This is a thermometer made of ruby, at the tip of an optical fibre. A short light pulse excites it, and it glows with a lifetime $\tau$ of about 3 ms. Warm it by one kelvin and the lifetime drops by about 0.3 percent. So we measure temperature by timing a decay, and we do it with only two numbers: the photons counted from time 0 to $T$, and those counted from $T$ to $2T$. How wide should we make these gates?

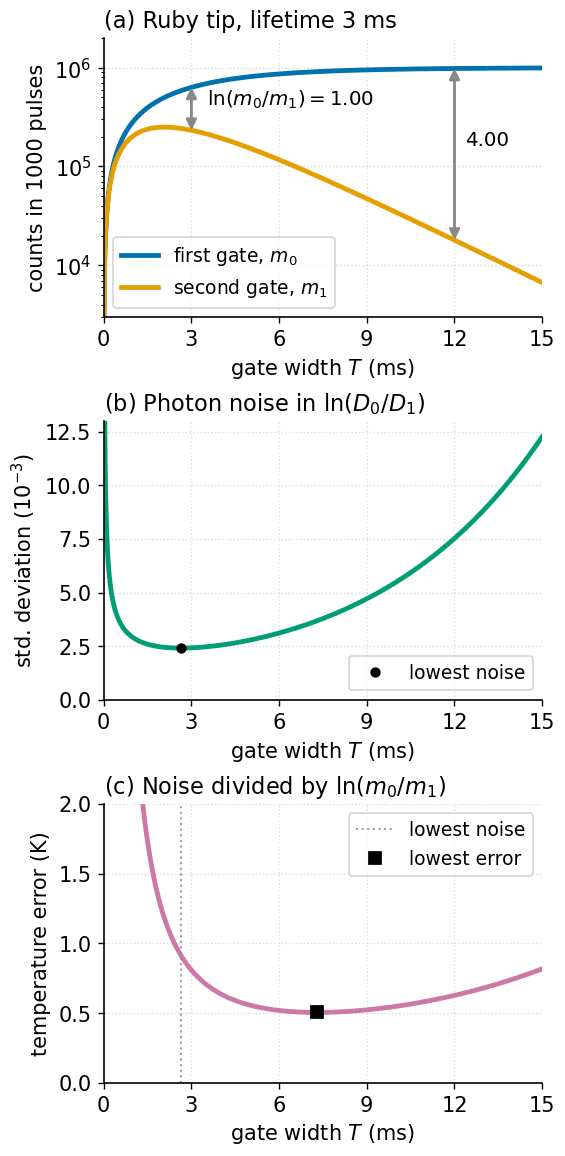

Start with the top panel. It shows the mean counts, $m_0$ and $m_1$, calculated for a pure exponential decay with 1000 detectable photons per pulse and 1000 pulses added up.

Look at the two grey arrows. The second gate sees the same decay as the first, only later by $T$, so it is weaker by the factor $e^{-T/\tau}$. On a logarithmic axis that factor becomes a length, and the length is proportional to $T$. The gate is four times as wide at the right arrow, and the logarithm is four times as large. That gives us the lifetime:

$$\tau = \frac{T}{\ln(m_0/m_1)}$$

The brightness of the pulse has dropped out. The length of the arrow is our signal.

Now the middle panel. Real counts, $D_0$ and $D_1$, scatter around their means, and a count of $m$ photons has a relative scatter of $1/\sqrt{m}$. Let's test that at 12 ms. The orange curve up here gives roughly $1.8\times10^4$ photons, so the scatter is about $7.5\times10^{-3}$. Go down to the green curve at 12 ms: that is already the whole height. The starved second gate makes practically all the noise there. At the far left, both gates are starved, and the noise shoots up again.

So we have a signal that grows with $T$, and a noise with a minimum. Compare two gates, 3 ms and 12 ms. The noise goes from about 2.4 to 7.5 in the units of this panel, a factor of three. But the arrow grew by a factor of four. The noisier measurement is the better thermometer!

In kelvin, we divide the noise by the arrow, then by 0.003 per kelvin:

- at 3 ms: $0.0024/1.00/0.003 \approx 0.8$ K
- at 12 ms: $0.0075/4.00/0.003 \approx 0.6$ K

Can we find the best gate without calculating every point? Stay with the green curve. The arrow is proportional to $T$, so the temperature error is proportional to the green height divided by $T$. That is the slope of a straight line from the origin to the curve.

Take a ruler, pin one end to the bottom left corner of the middle panel, and lay it along the horizontal axis. Now turn it upwards until it just touches the green curve. No point on the curve has a smaller slope than this one. Note the gate width where it touches.

Then drop straight down to the bottom panel, and you should land on the black square.

The ruler also tells you why the square has to lie to the right of the dotted line. At the lowest noise the green curve is level, but a line from the origin to that point is climbing. Move a little to the right: the noise hardly changes, while the signal still grows in proportion to $T$. The error must still be falling.

What would it cost to stop at the lowest noise? Read the pink curve where it crosses the dotted line, and again at the square. The ratio of the two heights is about 1.8. Photon noise shrinks only as the square root of the number of pulses, so to make up for that choice you would need $1.8^2$, a little over three times as many pulses.

This is photon noise alone; dark counts in the detector would also shift the reading, and more pulses would not remove that shift. But for the random error, the rule is on the screen: widen the gate as long as the signal grows by a larger percentage than the noise. At the square, the two percentages are equal.